\section{Shear-assisted delamination of a low-$k$ stack from an edge debond}

\subsection{Model and energy release rate}

A porous SiCOH layer (1) under a silicon carbonitride cap (2) lies on a rigid substrate. The edge zone at the wafer bevel is treated as flat. The free edge is at $x=0$, and the interface below the SiCOH is debonded for $0<x<L$. The debond is closed and frictionless, and buckling and bending are suppressed. Polishing applies a uniform traction $t>0$ to the top surface, directed toward the bonded film ($+x$).

Both layers are linear elastic and share one displacement $u(x)$, measured from the unslipped state; the strain along the edge is fixed. With plane-strain moduli $E_i'$, thicknesses $h_i$ and residual stresses $s_i$ (tension positive), define
\begin{equation}
A=\sum_{i=1}^{2}E_i'h_i,\qquad S=\sum_{i=1}^{2}s_ih_i>0 .
\end{equation}
The membrane force per unit width is $N=S+Au'$. The bonded interface is a tangential spring layer of stiffness $k$ per unit area, which gives the length $\ell=\sqrt{A/k}$.

On the debonded part $N'=-t$ and $N(0)=0$, so $N=-tx$: the traction compresses the loose film. On the bonded part, taken as much longer than $\ell$, $Au''=ku-t$ and
\begin{equation}
u=\frac{t}{k}+\frac{\ell\,(S+tL)}{A}\,e^{-(x-L)/\ell},
\end{equation}
where the amplitude follows from $N(L)=-tL$. At equilibrium the potential energy is stationary in $u$, so advancing the debond releases the energy of the spring at its tip, per unit of new debond area. Hence
\begin{equation}
G=\frac{1}{2}\,k\,u(L)^2=\frac{1}{2}\,\frac{[S+t(L+\ell)]^2}{A}.
\label{eq:G}
\end{equation}
Setting $G$ equal to the interface toughness $\Gamma$ gives
\begin{equation}
L_c=\frac{\sqrt{2\Gamma A}-S}{t}-\ell ,
\label{eq:Lc}
\end{equation}
provided the right side is positive; otherwise the debond needs no starter length. Since $dG/dL=t[S+t(L+\ell)]/A>0$, growth from $L_c$ at constant $t$ and $\Gamma$ is unstable.

For $k\to\infty$, with total thickness $h=h_1+h_2$ and averages $E'=A/h$, $s=S/h$,
\begin{equation}
G=\frac{(sh+tL)^2}{2E'h},\qquad L_c=\frac{\sqrt{2E'h\Gamma}-sh}{t}.
\end{equation}

\subsection{Dimensional analysis}

The six quantities $L_c,t,S,A,\Gamma,k$ contain two independent dimensions, force and length, and so form four groups. Linearity removes one: multiplying $S$ and $t$ by $c$ and $\Gamma$ by $c^2$ leaves the critical condition unchanged. With $F=\sqrt{2\Gamma A}$, the remaining three groups obey
\begin{equation}
\frac{tL_c}{F}=1-\frac{S}{F}-\frac{t\ell}{F}.
\end{equation}

\subsection{Regimes and crossovers}

\paragraph{Debond length.} Let $L_\times=S/t+\ell$ and $\Gamma_0=\frac{1}{2}(S+t\ell)^2/A$. Then $G=\Gamma_0(1+L/L_\times)^2$, with the limits
\begin{equation}
G\simeq\Gamma_0\left(1+2\frac{L}{L_\times}\right)\ (L\ll L_\times),\qquad
G\simeq\frac{1}{2}\,\frac{(tL)^2}{A}\left(1+2\frac{L_\times}{L}\right)\ (L\gg L_\times).
\end{equation}
The leading terms cross at $L=L_\times$, where $G=4\Gamma_0$.

\paragraph{Toughness.} Equation~(\ref{eq:Lc}) becomes $L_c=L_\times(\sqrt{\Gamma/\Gamma_0}-1)$. For $\Gamma=\Gamma_0(1+\varepsilon)$ with small $\varepsilon>0$,
\begin{equation}
L_c=L_\times\left(\frac{\varepsilon}{2}-\frac{\varepsilon^2}{8}+\dots\right).
\end{equation}
For $\Gamma\gg\Gamma_0$ the length grows as $\sqrt\Gamma$, with correction $-L_\times$. At $\Gamma=4\Gamma_0$, $L_c=L_\times$.

\paragraph{Traction.} With $t_0=(F-S)/\ell$, $L_c=\ell(t_0/t-1)$. For $t\ll t_0$ this is $\ell t_0/t$ with correction $-\ell$; for $t=t_0(1-\eta)$ it is $\ell(\eta+\eta^2+\dots)$. At $t=t_0/2$, $L_c=\ell$.

\paragraph{Residual force.} With $S_0=F-t\ell$, $L_c=(S_0-S)/t$. Small $S$ lowers the limit $S_0/t$ by $S/t$; $L_c$ is halved at $S=S_0/2$ and vanishes at $S_0$.

\paragraph{Interface stiffness.} With $L_\infty=(F-S)/t$ and $k_0=A/L_\infty^2$, $L_c=L_\infty(1-\sqrt{k_0/k})$. The correction for a stiff interface is $-\ell$. Just above $k_0$, $L_c\simeq\frac{1}{2}L_\infty(k/k_0-1)$; half of $L_\infty$ is reached at $k/k_0=4$.

\paragraph{Film stiffness and thickness.} For $t<\sqrt{2\Gamma k}$ define
\begin{equation}
\Gamma_e=\Gamma\left(1-\frac{t}{\sqrt{2\Gamma k}}\right)^2,\qquad
L_c=\frac{\sqrt{2\Gamma_e A}-S}{t}.
\end{equation}
At fixed $S$, with $A_0=S^2/(2\Gamma_e)$, $L_c=(S/t)(\sqrt{A/A_0}-1)$. It vanishes as $\frac{1}{2}(S/t)(A/A_0-1)$ at $A_0$ and grows as $\sqrt A$, with correction $-S/t$, for $A\gg A_0$. At $A/A_0=4$, $L_c=S/t$.

If the thickness changes at fixed layer proportions, $A=E'h$ and $S=sh$. With $h_0=2E'\Gamma_e/s^2$,
\begin{equation}
L_c=\frac{s}{t}\left(\sqrt{hh_0}-h\right).
\end{equation}
For $h\ll h_0$, $L_c\propto\sqrt h$ with relative correction $-\sqrt{h/h_0}$. Near $h_0$, $L_c\simeq\frac{1}{2}(s/t)(h_0-h)$. Between these limits lies a maximum $\frac{1}{4}sh_0/t$ at $h=h_0/4$: both thinner and thicker stacks have shorter critical debonds.

\subsection{Numbers for the SiCOH/SiCN stack}

The model stack has $h_1=$ 200 nm and $h_2=$ 30 nm. Assumed parameters are $E_1'=$ 6 GPa, $E_2'=$ 120 GPa, $s_1=$ 50 MPa, $s_2=$ 200 MPa and $k=$ 0.5 GPa/nm. A pad pressure of 50 kPa and an assumed friction coefficient of 0.4 at the top surface give $t=$ 20 kPa. Then $A=$ 4800 N/m, $S=$ 16 N/m, $\ell=$ 98.0 nm, $L_\times=$ 0.800 mm and $\Gamma_0=$ 0.0267 J/m$^2$. For three assumed toughnesses:

\begin{center}
\begin{tabular}{ccc}
$\Gamma$ (J/m$^2$) & $L_c$ (mm) & $L_c/L_\times$\\
\hline
0.1 & 0.749 & 0.936\\
0.5 & 2.66 & 3.33\\
2 & 6.13 & 7.66
\end{tabular}
\end{center}

The first row lies below the crossover $L_c=L_\times$, the other two above it. The ratio $\ell/L_c$ is largest in the first row, where it is 1.3 × 10⁻⁴. At $\Gamma=$ 0.5 J/m$^2$ the other scales are $t_0=$ 544 MPa, $S_0=$ 69.3 N/m, $k_0=$ 0.676 kPa/$\mu$m, $A_0=$ 256 N/m and $h_0=$ 4.31 $\mu$m. The longest critical debond at this toughness is 3.75 mm, at a stack thickness of 1.08 $\mu$m. These lengths belong to the model and require the traction to act over the whole debond.

The stack thickness $h$ is varied in the plot of $L_c$ at fixed layer proportions, with $\Gamma=$ 0.5 J/m$^2$, $t=$ 20 kPa and the moduli, residual stresses and interface stiffness of the model stack. The critical length rises steeply for thin stacks, peaks at $h_0/4$ and falls more gradually toward zero at $h_0$. The model stack, with $h=$ 230 nm, lies on the rising side, where a thicker stack tolerates a longer debond.

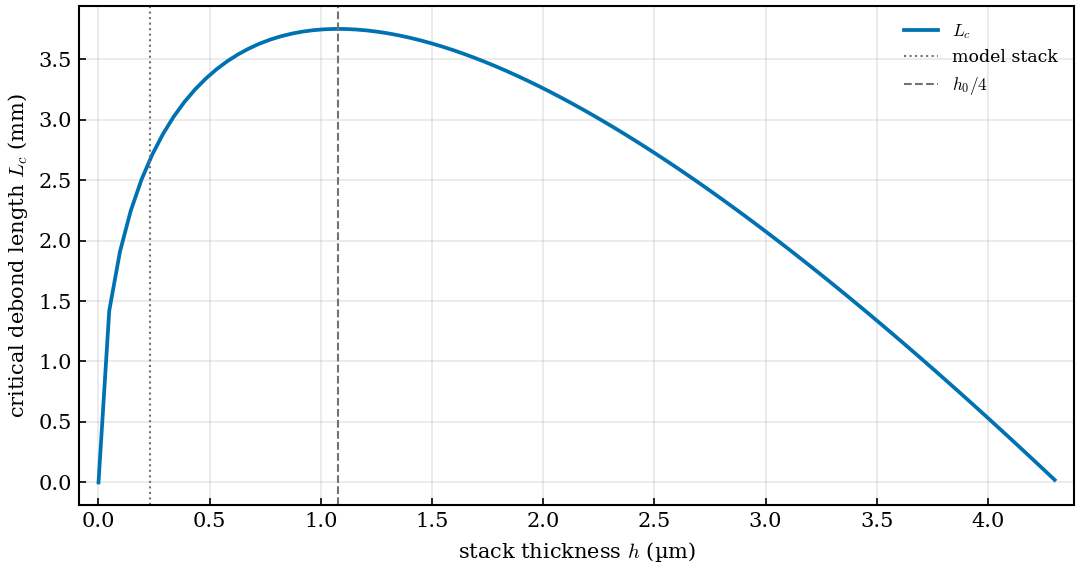

